# Comments on the oxygen-capacity limit of interlayer scavenging

**The statement under comment.** A hafnium metal cap lies above a HfO$_2$ gate dielectric, and a SiO$_2$ interlayer separates the HfO$_2$ from silicon. The cap draws oxygen out of the interlayer. If the cap has thickness $t$ and atomic density $N_M$ and can take up $s$ oxygen atoms per metal atom, the thickness of SiO$_2$ removed, $\Delta d$, obeys

$$\Delta d\;\le\;\Delta d_{\max}=\frac{t\,N_M\,s}{2\,N_{\mathrm{SiO_2}}},$$

where $N_{\mathrm{SiO_2}}$ is the number of SiO$_2$ formula units per volume. Since the interlayer has a finite initial thickness $d_0$, the condition $\Delta d\le d_0$ holds as well.

**Beside "removes": the premises.** All layers are laterally uniform, so amounts are counted per unit area.

1. Oxygen atoms are conserved.
2. The cap has uniform metal density $N_M$ as deposited and keeps its metal atoms. Its local ratio of oxygen to metal cannot exceed $x_{\max}$.
3. The interlayer is SiO$_2$ of density $N_{\mathrm{SiO_2}}$ before and after. Its thickness falls from $d_0$ to $d_0-\Delta d$, with $\Delta d\ge 0$.
4. Everything other than the cap and the interlayer, taken together, is not a net sink of oxygen. This includes the HfO$_2$, the silicon and the surroundings.

**Beside "can take up $s$ oxygen atoms": what $s$ counts.** Label each sheet of metal atoms by its depth $z$ in the cap as deposited, $0\le z\le t$. Let $x_0(z)$ and $x_f(z)$ be the oxygen-to-metal ratios before and after scavenging. The sheet between $z$ and $z+dz$ holds $N_M\,dz$ metal atoms per area, so the cap gains

$$U=\int_0^t N_M\,[x_f(z)-x_0(z)]\,dz .$$

By premise 2, $x_f(z)\le x_{\max}$. Therefore

$$U\le N_M\int_0^t [x_{\max}-x_0(z)]\,dz=N_M\,t\,(x_{\max}-\bar x_0),$$

where $\bar x_0$ is the mean initial ratio. This identifies

$$s=x_{\max}-\bar x_0,\qquad U\le C,\qquad C=N_M\,s\,t .$$

Thus $s$ is the free capacity: oxygen already in the cap has been subtracted. For an initially oxygen-free cap that may turn completely into HfO$_2$, the formula of the oxide gives $s=2$. If the cap must remain a metal with dissolved oxygen, $s$ is the largest dissolved ratio minus the mean initial ratio $\bar x_0$.

**Beside "thickness $t$": does swelling matter?** It does not, provided $t$ and $N_M$ both refer to the cap as deposited. Suppose that uptake stretches the cap uniformly by a factor $q$ along its normal. The thickness becomes $qt$ and the metal density $N_M/q$. With $w$ the depth in the swollen cap, a uniform uptake $s$ gives

$$\int_0^{qt}\frac{N_M}{q}\,s\,dw=N_M\,s\,t .$$

The factor $q$ cancels. Combining the swollen thickness with the original density would overstate the capacity by the factor $q$ when $q>1$.

**Beside the 2 in the denominator.** Let $a$ formula units of SiO$_2$ be consumed per metal atom, and let $b$ silicon atoms be released free of oxygen:

$$M+a\,\mathrm{SiO_2}\rightarrow M\mathrm{O}_s+b\,\mathrm{Si}.$$

Here $M$ stands for a metal atom of an initially oxygen-free cap. The oxygen balance is $2a=s$ and the silicon balance is $a=b$, so $a=b=s/2$. The 2 is the number of oxygen atoms per SiO$_2$ unit.

The same counting shows what changes if each released silicon atom retains $y$ oxygen atoms, with $0\le y<2$. Then $2a=s+yb$ and $a=b$, which gives $a=s/(2-y)$. For $y>0$ more SiO$_2$ is consumed per oxygen atom delivered to the cap. The retained oxygen has gone into a sink other than the cap, which is the case that premise 4 excludes when no other source compensates for it.

**Beside "at most": the balance.** The removed interlayer contained $N_{\mathrm{SiO_2}}\Delta d$ formula units per area, hence $2N_{\mathrm{SiO_2}}\Delta d$ oxygen atoms. Let $G$ be the net number of oxygen atoms per area supplied by everything other than the interlayer and the cap. Conservation reads

$$U=2N_{\mathrm{SiO_2}}\,\Delta d+G .$$

Solving for the removed thickness gives

$$\Delta d=\frac{U-G}{2N_{\mathrm{SiO_2}}} .$$

Premise 4 states $G\ge 0$, and the cap's capacity gives $U\le C$. Consequently

$$\Delta d\le\frac{U}{2N_{\mathrm{SiO_2}}}\le\frac{C}{2N_{\mathrm{SiO_2}}}=\frac{t\,N_M\,s}{2N_{\mathrm{SiO_2}}} .$$

This is the stated limit. Neither time nor a diffusion coefficient enters, because the balance compares an initial and a final state.

**Beside "at most" again: when is the limit reached?** Subtracting the exact balance from the limit gives

$$\Delta d_{\max}-\Delta d=\frac{(C-U)+G}{2N_{\mathrm{SiO_2}}} .$$

Both terms in the numerator are nonnegative. Equality therefore requires a full cap, $U=C$, and no net supply from elsewhere, $G=0$. For a given total uptake $U$, a net supply $G$ from elsewhere lowers the removal by $G/(2N_{\mathrm{SiO_2}})$.

With the finite interlayer included, the largest removal compatible with the premises is

$$\min\!\left(d_0,\frac{t\,N_M\,s}{2N_{\mathrm{SiO_2}}}\right).$$

The balance admits this value with $G=0$ and $U=2N_{\mathrm{SiO_2}}\Delta d$. The two arguments are equal at the cap thickness

$$t^*=\frac{2N_{\mathrm{SiO_2}}\,d_0}{N_M\,s} .$$

A cap thinner than $t^*$ cannot remove the whole interlayer under these premises.

**Beside "above a HfO$_2$ gate stack": the layer in between.** The oxygen atoms that enter the cap need not be the ones that left the SiO$_2$. An atom may pass from HfO$_2$ into the cap while another passes from SiO$_2$ into HfO$_2$. If the HfO$_2$ ends with its initial oxygen content, its contribution to $G$ is zero, and its thickness drops out.

If the HfO$_2$ layer starts oxygen-deficient and gains $n_O$ oxygen atoms per area, with no other exchange, then $G=-n_O$ and

$$\Delta d=\frac{U+n_O}{2N_{\mathrm{SiO_2}}} .$$

The deficient dielectric then acts as a second scavenger, and its capacity must be added to that of the cap.

**Beside "can take up": a cap filled unevenly.** Measure $z$ from the face that touches the HfO$_2$, and consider a model uptake $x_f-x_0=s\,e^{-z/\lambda}$ with decay length $\lambda$. For $G=0$ and an interlayer thick enough to supply the oxygen,

$$\Delta d=\frac{N_M s}{2N_{\mathrm{SiO_2}}}\int_0^t e^{-z/\lambda}\,dz=\frac{N_M\,s\,\lambda\,(1-e^{-t/\lambda})}{2N_{\mathrm{SiO_2}}} .$$

The integrand is below 1 for $z>0$, so the integral is below $t$ and the removal is below $\Delta d_{\max}$. As $\lambda\to\infty$ the integral tends to $t$ and the limit is recovered. As $t\to\infty$ at fixed $\lambda$ it tends to $\lambda$: in this model, the gain from added cap thickness tends to zero, although the capacity $C$ continues to grow.

**A numerical comment: a model Hf cap.** Take a cap of thickness 2 nm and an interlayer of initial thickness 0.8 nm. The model uses an assumed metal density $N_M$ of 4.5 × 10²² cm$^{-3}$, an assumed formula-unit density $N_{\mathrm{SiO_2}}$ of 2.2 × 10²² cm$^{-3}$ and an assumed free capacity $s$ of 0.2 oxygen atoms per metal atom. The results below belong to this model stack.

| Quantity | Expression | Value |
|---|---|---|
| Free capacity of the cap | $N_M s t$ | 1.80 × 10¹⁵ cm$^{-2}$ |
| Oxygen in the interlayer | $2N_{\mathrm{SiO_2}}d_0$ | 3.52 × 10¹⁵ cm$^{-2}$ |
| Largest removal | $t N_M s/(2N_{\mathrm{SiO_2}})$ | 0.409 nm |
| Least remaining SiO$_2$ | $d_0-\Delta d_{\max}$ | 0.391 nm |
| Cap needed for full removal | $t^*$ | 3.91 nm |

The capacity is smaller than the oxygen content of the interlayer, so the cap sets the limit. Under the four premises, at most 0.409 nm of SiO$_2$ can be removed, and at least 0.391 nm remains.

The removal by an unevenly filled cap levels off as the cap thickens, and it does so earlier for a shorter decay length $\lambda$, while the limit $\Delta d_{\max}$ rises in a straight line. The plot shows both against the cap thickness $t$, with $G=0$ and with $N_M$, $N_{\mathrm{SiO_2}}$ and $s=$ 0.2 held at the values of the model stack. All the removals shown stay below the initial interlayer thickness of 0.8 nm.

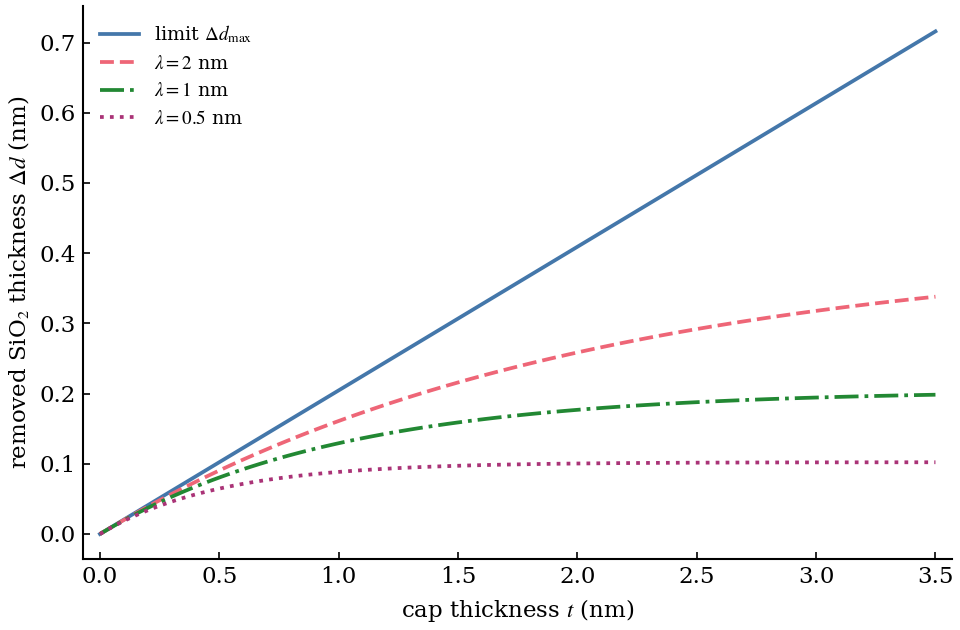

